# The thin-film limit of the density-gradient model

In a flat film of thickness $t$, with zero electron density at both walls and Boltzmann statistics, the density-gradient model gives a confinement shift $\Delta$ that obeys

$$\lim_{t\to0}\frac{\Delta}{E_r}=1,\qquad E_r=\frac{\pi^2\hbar^2}{2rmt^2}=\frac{E_1}{r}. \tag{1}$$

Here $m$ is the effective mass normal to the film, $r>0$ is the dimensionless parameter of the model, and $E_1=\pi^2\hbar^2/(2mt^2)$ is the ground energy of a particle between hard walls. With the high-temperature value $r=3$, the leading term of the shift is one third of the ground energy.

## Notes on the statement

**1. At "flat film".** The film fills $0<z<t$ and is uniform in its plane. The conduction-band edge is constant across it and is the zero of energy. The electrons are in equilibrium at temperature $T$ and chemical potential $\mu$. They occupy $g$ equivalent parabolic valleys, each with normal mass $m$ and in-plane density-of-states mass $m_d$. With spin included, the effective densities of states of one subband and of the bulk are

$$N_2=\frac{g\,m_dk_BT}{\pi\hbar^2},\qquad N_c=N_2\sqrt{\frac{mk_BT}{2\pi\hbar^2}}.$$

**2. At "density-gradient model".** The model adds a quantum potential energy $\Lambda$ to the band edge in the Boltzmann formula for the density $n$:

$$n=N_c\exp\frac{\mu-\Lambda}{k_BT},\qquad \Lambda=-\frac{\hbar^2}{2rm}\frac{(\sqrt n)''}{\sqrt n}. \tag{2}$$

A prime denotes the derivative with respect to the position coordinate in use. We seek a solution with $n>0$ inside the film and $n(0)=n(t)=0$. By the first of these equations $\Lambda$ diverges at the walls, so it is a function of position and cannot itself serve as the shift.

**3. At "confinement shift".** We define $\Delta$ as the rigid rise of the band edge that would give a classical film the same sheet density $N_s$ at the same $\mu$:

$$N_s=\int_0^t n\,dz=N_c\,t\,\exp\frac{\mu-\Delta}{k_BT}. \tag{3}$$

Equivalently, $\Delta$ is the extra chemical potential that the confined film needs to hold a given $N_s$.

**4. At "very thin".** Put $x=\pi z/t$ and $n=(N_s/t)\,w^2$ with $w\ge0$, and let $\langle\cdot\rangle$ be the average over $0<x<\pi$. Then $\Lambda=-E_r\,w''/w$. The logarithm of (2), with $N_s$ taken from (3), gives $\Lambda=\Delta-k_BT\ln w^2$. Equating the two forms,

$$-w''+\theta\,w\ln w^2=\delta\,w,\qquad w(0)=w(\pi)=0,\qquad\langle w^2\rangle=1, \tag{4}$$

where

$$\delta=\frac{\Delta}{E_r},\qquad\theta=\frac{k_BT}{E_r}=\frac{2rmk_BT\,t^2}{\pi^2\hbar^2}.$$

Both $\mu$ and $N_c$ have dropped out, so the shift does not depend on the sheet density. One parameter remains, and "very thin" means $\theta\ll1$. The claim (1) is that $\delta\to1$ as $\theta\to0$. Since $\ln w^2$ is unbounded at the walls, each derivation below has to control the logarithmic term. Both use the elementary inequality

$$s\ln s\ge s-1\qquad(s\ge0). \tag{5}$$

**5. At "high-temperature value".** Let $\beta=1/(k_BT)$. For Boltzmann particles in a smooth potential energy $V(z)$, the Wigner–Kirkwood expansion to order $\hbar^2$ is

$$n=N_c\,e^{\beta(\mu-V)}\left[1-\frac{\hbar^2\beta^2}{12m}V''+\frac{\hbar^2\beta^3}{24m}V'^2\right].$$

It requires the two corrections to be small, which holds for a given smooth $V$ at high enough temperature. Writing the bracket as $e^{-\beta\Lambda}$ gives

$$\Lambda=\frac{\hbar^2}{12m}\left(\beta V''-\tfrac12\beta^2V'^2\right).$$

Inserting the lowest-order form $\sqrt n\propto e^{-\beta V/2}$ into the definition of $\Lambda$ in (2) gives the same bracket with the prefactor $\hbar^2/(4rm)$. The two agree for $r=3$. A hard wall is not a smooth potential, so in the film problem $r=3$ is an input, and we keep $r$ general.

## First derivation: integrating the differential equation

**6. Scale to the peak.** Let $a$ be the maximum of $w$ and write $w=ay$, so that $0\le y\le1$. Equation (4) becomes

$$y''=-\kappa y+\theta\,y\ln y^2,\qquad\kappa=\delta-\theta\ln a^2. \tag{6}$$

At the maximum $y''=-\kappa$, so $\kappa\ge0$. If $\kappa$ were zero, the uniqueness theorem for initial-value problems would force $y\equiv1$, against the wall condition. Hence $\kappa>0$, and $\kappa E_r$ is the value of $\Lambda$ at the density peak.

**7. The first integral.** The coordinate $x$ does not appear explicitly in (6). Multiply by $2y'$ and integrate from the maximum, where $y=1$ and $y'=0$:

$$y'^2=\kappa(1-y^2)+\theta\,(y^2\ln y^2-y^2+1)=(1-y^2)(\kappa+\theta H),$$

$$H=1+\frac{y^2\ln y^2}{1-y^2}. \tag{7}$$

Since $\ln y^2\le0$ we have $H\le1$, and (5) with $s=y^2$ gives $H\ge0$. The unbounded logarithm has thus been replaced by a function that stays between 0 and 1.

The slope does not vanish where $y<1$, so $y$ falls monotonically from its peak to each wall. Its magnitude is the same function of $y$ on both sides. The profile is therefore symmetric, with its peak at $x=\pi/2$.

**8. The thickness fixes $\kappa$.** On the rising half put $y=\sin\varphi$. The first integral gives

$$dx=\frac{d\varphi}{\sqrt{\kappa+\theta H}},\qquad H=1+\tan^2\varphi\,\ln\sin^2\varphi.$$

The half-width must equal $\pi/2$, and $\langle w^2\rangle$ must equal 1. These two conditions read

$$\frac2\pi\int_0^{\pi/2}\frac{d\varphi}{\sqrt{\kappa+\theta H}}=1,\qquad\frac1{a^2}=\frac2\pi\int_0^{\pi/2}\frac{\sin^2\varphi\,d\varphi}{\sqrt{\kappa+\theta H}}. \tag{8}$$

The first determines $\kappa$, the second then gives $a$, and $\delta=\kappa+\theta\ln a^2$.

The first integral in (8) decreases continuously with $\kappa$ and tends to zero as $\kappa\to\infty$. It diverges as $\kappa\to0$, because $H\simeq\tfrac12\cos^2\varphi$ near $\varphi=\pi/2$. Problem (4) therefore has one positive solution, and no second one, for each $\theta>0$.

**9. Take the limit.** The first condition in (8) says that the mean of $(\kappa+\theta H)^{-1/2}$ is 1. With $0\le H\le1$, this requires

$$1-\theta\le\kappa\le1.$$

As $\theta\to0$, the sum $\kappa+\theta H$ tends to 1 uniformly in $\varphi$. Then $\varphi\to x$, $y\to\sin x$ and $a^2\to2$. Consequently $\theta\ln a^2\to0$ and $\delta\to1$, which proves (1). The limiting density is

$$n(z)=\frac{2N_s}{t}\sin^2\frac{\pi z}{t}.$$

**10. The next term.** Write $\kappa=1-\theta\sigma$, with $0\le\sigma\le1$ by note 9. The integrand expands uniformly as $1-\tfrac12\theta(H-\sigma)+O(\theta^2)$, so (8) gives $\sigma=\bar H+O(\theta)$, where $\bar H$ is the mean of $H$ over $\varphi$. Integrate by parts with $\tan\varphi-\varphi$ as the antiderivative of $\tan^2\varphi$. The end terms vanish, and

$$\int_0^{\pi/2}\tan^2\varphi\,\ln\sin^2\varphi\,d\varphi=-2\int_0^{\pi/2}(1-\varphi\cot\varphi)\,d\varphi=-\pi+\pi\ln2,$$

where we used $\int_0^{\pi/2}\varphi\cot\varphi\,d\varphi=\tfrac\pi2\ln2$. Thus $\bar H=2\ln2-1$. With $\ln a^2=\ln2+O(\theta)$,

$$\kappa=1-(2\ln2-1)\theta+O(\theta^2),\qquad\delta=1+(1-\ln2)\theta+O(\theta^2). \tag{9}$$

In energy units, $\Delta-E_r$ tends to the constant $(1-\ln2)k_BT$, while $E_r$ grows as $t^{-2}$. This is why (1) is stated for the ratio. Defining the shift as the mid-film value of $\Lambda$, which is $\kappa E_r$, would change the constant and leave the leading term as it is.

## Second derivation: bounding the free energy

**11. The functional.** This route starts again from (4) and uses nothing from notes 6 to 10. Take the free energy per unit area

$$\mathcal F=\int_0^t\left\{\frac{\hbar^2}{2rm}\left[(\sqrt n)'\right]^2+k_BT\,n\left(\ln\frac n{N_c}-1\right)\right\}dz.$$

Its functional derivative with respect to $n$ is $\Lambda+k_BT\ln(n/N_c)$, and setting this equal to $\mu$ reproduces (2). For a trial density $n=(N_s/t)v^2$, with $v$ continuously differentiable, zero at the walls and normalised to $\langle v^2\rangle=1$,

$$\frac{\mathcal F}{N_s}=E_r\,J[v]+k_BT\left(\ln\frac{N_s}{N_ct}-1\right),\qquad J[v]=\langle v'^2\rangle+\theta\,\langle v^2\ln v^2\rangle. \tag{10}$$

The term proportional to $k_BT$ in $\mathcal F/N_s$ is the free energy per electron of the classical film. Multiplying (4) by $w$, averaging and integrating by parts gives

$$\delta=J[w]. \tag{11}$$

The shift is therefore the free energy of confinement per electron.

**12. The solution is the minimum.** An upper bound from a trial function needs a minimum, which is more than stationarity. Inside the film, direct differentiation verifies the identity

$$v'^2+\frac{w''}{w}v^2=\left(v'-\frac{w'}{w}v\right)^2+\left(\frac{w'}{w}v^2\right)'.$$

Near a wall, $w''=w(\theta\ln w^2-\delta)$ is bounded and negative. A positive concave function that vanishes at the wall leaves it with nonzero slope, so $w'/w$ grows as the inverse distance from the wall. Since $v^2$ vanishes at least as the square of that distance, the total derivative averages to zero.

Insert $w''/w=\theta\ln w^2-\delta$, average, and add $\theta\langle v^2\ln(v^2/w^2)\rangle$ to both sides:

$$J[v]-\delta=\left\langle\left(v'-\frac{w'}{w}v\right)^2\right\rangle+\theta\left\langle v^2\ln\frac{v^2}{w^2}\right\rangle. \tag{12}$$

The first term is the average of a square. By (5) with $s=v^2/w^2$, the last average is at least $\langle v^2-w^2\rangle=0$. Hence $\delta\le J[v]$ for every admissible $v$.

**13. Lower bound.** Expand $w=\sum_jc_jw_j$ in the orthonormal functions $w_j=\sqrt2\sin jx$, with $j=1,2,\dots$ Normalisation gives $\sum_jc_j^2=1$, and so

$$\langle w'^2\rangle=\sum_jj^2c_j^2\ge1.$$

By (5), $\langle w^2\ln w^2\rangle\ge\langle w^2\rangle-1=0$. Equation (11) then gives $\delta\ge1$.

**14. Upper bound.** Choose $v=w_1$, for which $\langle v'^2\rangle=1$ and $v^2=1-\cos2x$. Its logarithm has the Fourier series

$$L=\ln w_1^2=-\ln2-2\sum_{l=1}^\infty\frac{\cos2lx}{l}. \tag{13}$$

In the average of $(1-\cos2x)L$, the constant term contributes $-\ln2$, the term $l=1$ contributes $+1$, and the rest vanish by orthogonality. Thus $J[w_1]=1+(1-\ln2)\theta$. Combining the two bounds and restoring units,

$$E_r\le\Delta\le E_r+(1-\ln2)\,k_BT. \tag{14}$$

These inequalities hold at every thickness and temperature within the model. Their gap, 0.307 $k_BT$, does not depend on $t$. Dividing by $E_r$ and letting $t\to0$ proves (1) a second time. The upper bound coincides with the first-order result (9), and it identifies the constant as the entropy cost of changing a uniform density into a $\sin^2$ profile.

**15. The distance from the upper bound.** Suppose that the coefficients $c_j$ with $j\ge2$ can be expanded in $\theta$, starting at first order. Eliminating $c_1$ by normalisation gives, through second order,

$$J=1+(1-\ln2)\theta+\sum_{j\ge2}\left[(j^2-1)c_j^2+2\theta L_jc_j\right],\qquad L_j=\langle w_jLw_1\rangle.$$

Since $w_jw_1=\cos(j-1)x-\cos(j+1)x$, the series (13) gives $L_j=0$ for even $j$ and $L_j=-1/[l(l+1)]$ for $j=2l+1$. In the latter case $j^2-1=4l(l+1)$. Each bracket is least at $c_j=-\theta L_j/(j^2-1)$, where it equals $-\theta^2/[4l^3(l+1)^3]$. The partial fractions

$$\frac1{l^3(l+1)^3}=\frac1{l^3}-\frac1{(l+1)^3}-\frac3{l^2}-\frac3{(l+1)^2}+\frac6l-\frac6{l+1}$$

sum over $l\ge1$ to $1-3(\pi^2/3-1)+6=10-\pi^2$. Through second order, therefore,

$$\delta\simeq1+(1-\ln2)\,\theta-\frac{10-\pi^2}{4}\,\theta^2. \tag{15}$$

## Notes on "one third of the true ground energy"

**16. Use the same definition on both sides.** The Schrödinger equation for the same flat film with hard walls has subband edges $j^2E_1$. With Boltzmann statistics,

$$N_s=N_2\sum_{j\ge1}\exp\frac{\mu-j^2E_1}{k_BT}.$$

Note 1 gives $N_2/(N_ct)=\sqrt{4E_1/(\pi k_BT)}$. Definition (3) then yields the Schrödinger shift

$$\Delta_S=E_1-\frac{k_BT}{2}\ln\frac{4E_1}{\pi k_BT}-k_BT\ln\sum_{j\ge1}e^{-(j^2-1)E_1/k_BT}. \tag{16}$$

As $t\to0$ the sum tends to 1, and the logarithmic term grows more slowly than $E_1$. Hence $\Delta_S/E_1\to1$ and $\Delta/\Delta_S\to1/r$. Matching the leading thin-film shift requires $r=1$, while matching the smooth-potential expansion of note 5 requires $r=3$. No constant $r$ meets both conditions.

The plot below shows $\Delta$ from (8) and $\Delta_S$ from (16), in units of $E_1$, against the thickness for $r=3$, $T=$ 200 K and an assumed normal mass of 0.12 free-electron masses. As the film is thinned, $\Delta_S/E_1$ rises toward 1, whereas $\Delta/E_1$ falls toward 1/3. Over the whole range $\Delta$ lies between the bounds (14), close to the upper one.

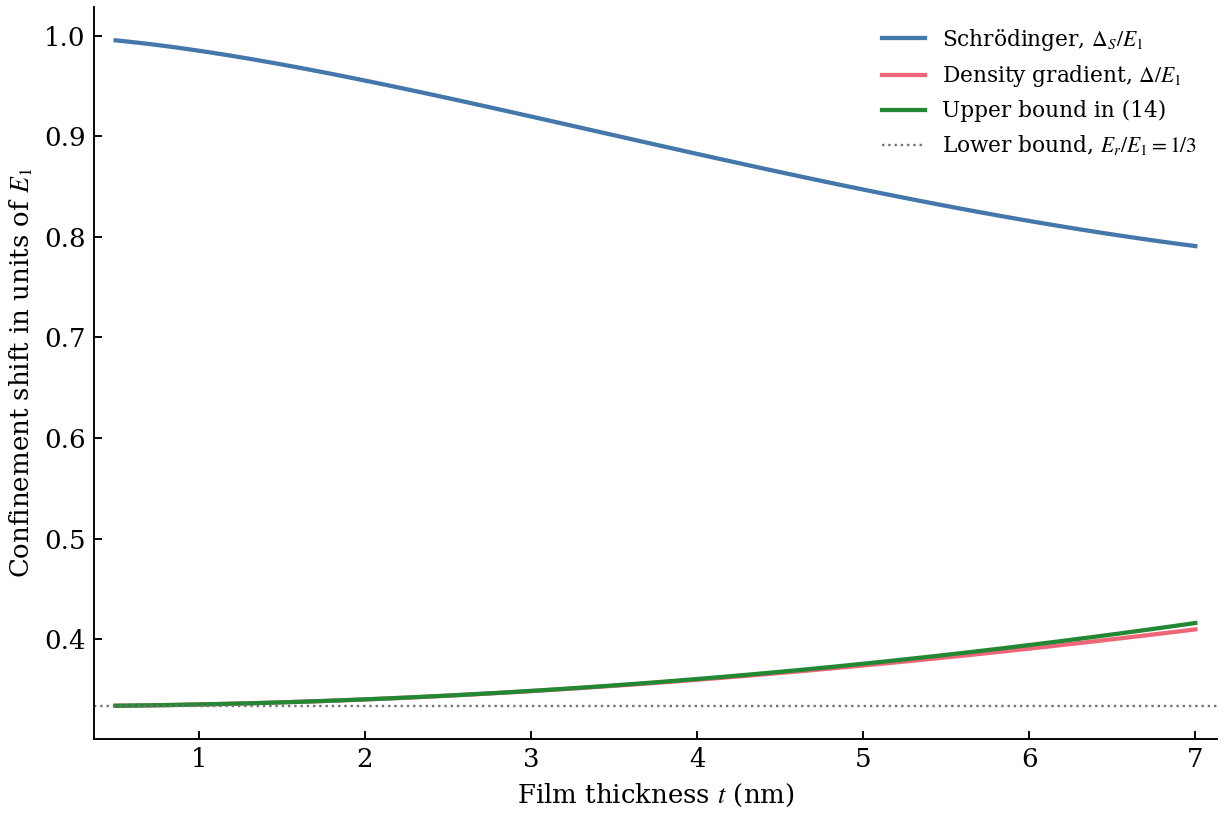

**17. The shape does not reveal the error.** The limiting profile of note 9 is the ground-state probability density for any $r$. The value of $r$ shows in the amount of charge at given $\mu$. From (3), (9) and (16), the ratio of the density-gradient sheet density to the Schrödinger one is

$$\exp\frac{\Delta_S-\Delta}{k_BT}\simeq\frac1e\sqrt{\frac{\pi k_BT}{E_1}}\;\exp\left[\left(1-\frac1r\right)\frac{E_1}{k_BT}\right] \tag{17}$$

in the thin limit. For $r=3$ it grows without bound as $t\to0$. For $r=1$ the exponential factor is 1, and the remaining prefactor falls in proportion to $t$.

**18. A worked case.** A model film stands for a germanium (100) layer of thickness 4 nm at 200 K. Its normal mass is assumed to be 0.12 times the free-electron mass, so the results below are those of the model. We take $r=3$.

The thermal energy is 17.2 meV, the ground energy is $E_1=$ 195.8 meV, and $E_r=$ 65.28 meV. This gives $\theta=$ 0.264, and $\theta$ would reach 1 at a thickness of 7.79 nm.

The first route, with (8) solved numerically, gives $\kappa=$ 0.903, $a^2=$ 1.94 and $\Delta=$ 70.43 meV. The second route brackets $\Delta$ between 65.28 and 70.57 meV, and its series (15) gives 70.42 meV.

Equation (16) gives $\Delta_S=$ 172.8 meV. At equal chemical potential the density-gradient film therefore holds 380 times the Schrödinger sheet density. By (14), an $r$ that reproduces $\Delta_S$ must lie between $E_1/\Delta_S=$ 1.13 and $E_1/[\Delta_S-(1-\ln2)k_BT]=$ 1.17.

The table applies (8) and (16) to the same model at twice and at half the thickness. The ratio in the last column falls toward 1/3 as the film is thinned.

| $t$ (nm) | $\theta$ | $E_r$ (meV) | $\Delta$ (meV) | $\Delta_S$ (meV) | $\Delta/\Delta_S$ |
|---|---|---|---|---|---|
| 8 | 1.06 | 16.3 | 21.1 | 37.9 | 0.557 |
| 4 | 0.264 | 65.3 | 70.4 | 172.8 | 0.408 |
| 2 | 0.0660 | 261.1 | 266.4 | 748.4 | 0.356 |

## What each route assumes

**19. Shared premises.** Both routes take equilibrium, parabolic valleys with one normal mass, a constant $r$, a flat band edge, zero density at the walls and Boltzmann statistics. The limit is taken at fixed $m$, $r$ and $T$. The wall condition selects $\sin x$ and so supplies the factor $\pi^2$. Boltzmann statistics supplies the logarithm in (4), which makes the shift independent of $N_s$, and it requires $n\ll N_c$ throughout the film.

For the worked case, take a sheet density of 10¹⁰ cm⁻², with an assumed $g=$ 4 and an assumed $m_d$ of 0.3 free-electron masses. The peak value of $n/N_c$ is $a^2N_s/(N_ct)=$ 0.0086, which meets this condition.

**20. The first route.** It needs an equation with no explicit dependence on position, because that is what produces the first integral (7). A band edge that varies across the film removes this step. The route assumes neither a minimum principle nor a trial shape nor the symmetry of the profile. It proves that the positive solution exists and is unique, and through (8) it gives the shift at any $\theta$. The expansion (9) adds the premise $\theta\ll1$.

**21. The second route.** It assumes that a positive solution of (4) exists. It needs the model to derive from the free energy (10), with a positive gradient coefficient and an entropy term that obeys (5). The bounds (14) need no small parameter, whereas the series (15) adds the expansion premise of note 15.

This route can dispense with flatness. A bounded band-edge profile $U(z)$ adds $(U/E_r)w$ to the left side of (4) and $\langle Uv^2\rangle/E_r$ to $J$, and identity (12) is unchanged. Since $\langle v^2\rangle=1$, the minimum moves $\Delta$ by an amount between the least and the greatest value of $U$. The limit (1) thus holds for any profile whose magnitude stays bounded as $t\to0$.

For a symmetric film containing no charge besides its electrons, let $U=0$ at the walls. With $q$ the elementary charge and $\varepsilon_s$ the relative permittivity, Gauss's law gives $|U'|\le q^2N_s/(2\varepsilon_s\varepsilon_0)$, and so

$$0\le U\le\frac{q^2N_st}{4\varepsilon_s\varepsilon_0}.$$

We use the compiled static dielectric constant of germanium, 16.2 (Ioffe Institute, at 300 K), and assume that it applies at 200 K. At the sheet density of note 19, the electrons' own charge then raises the model's shift of 70.4 meV by at most 0.11 meV.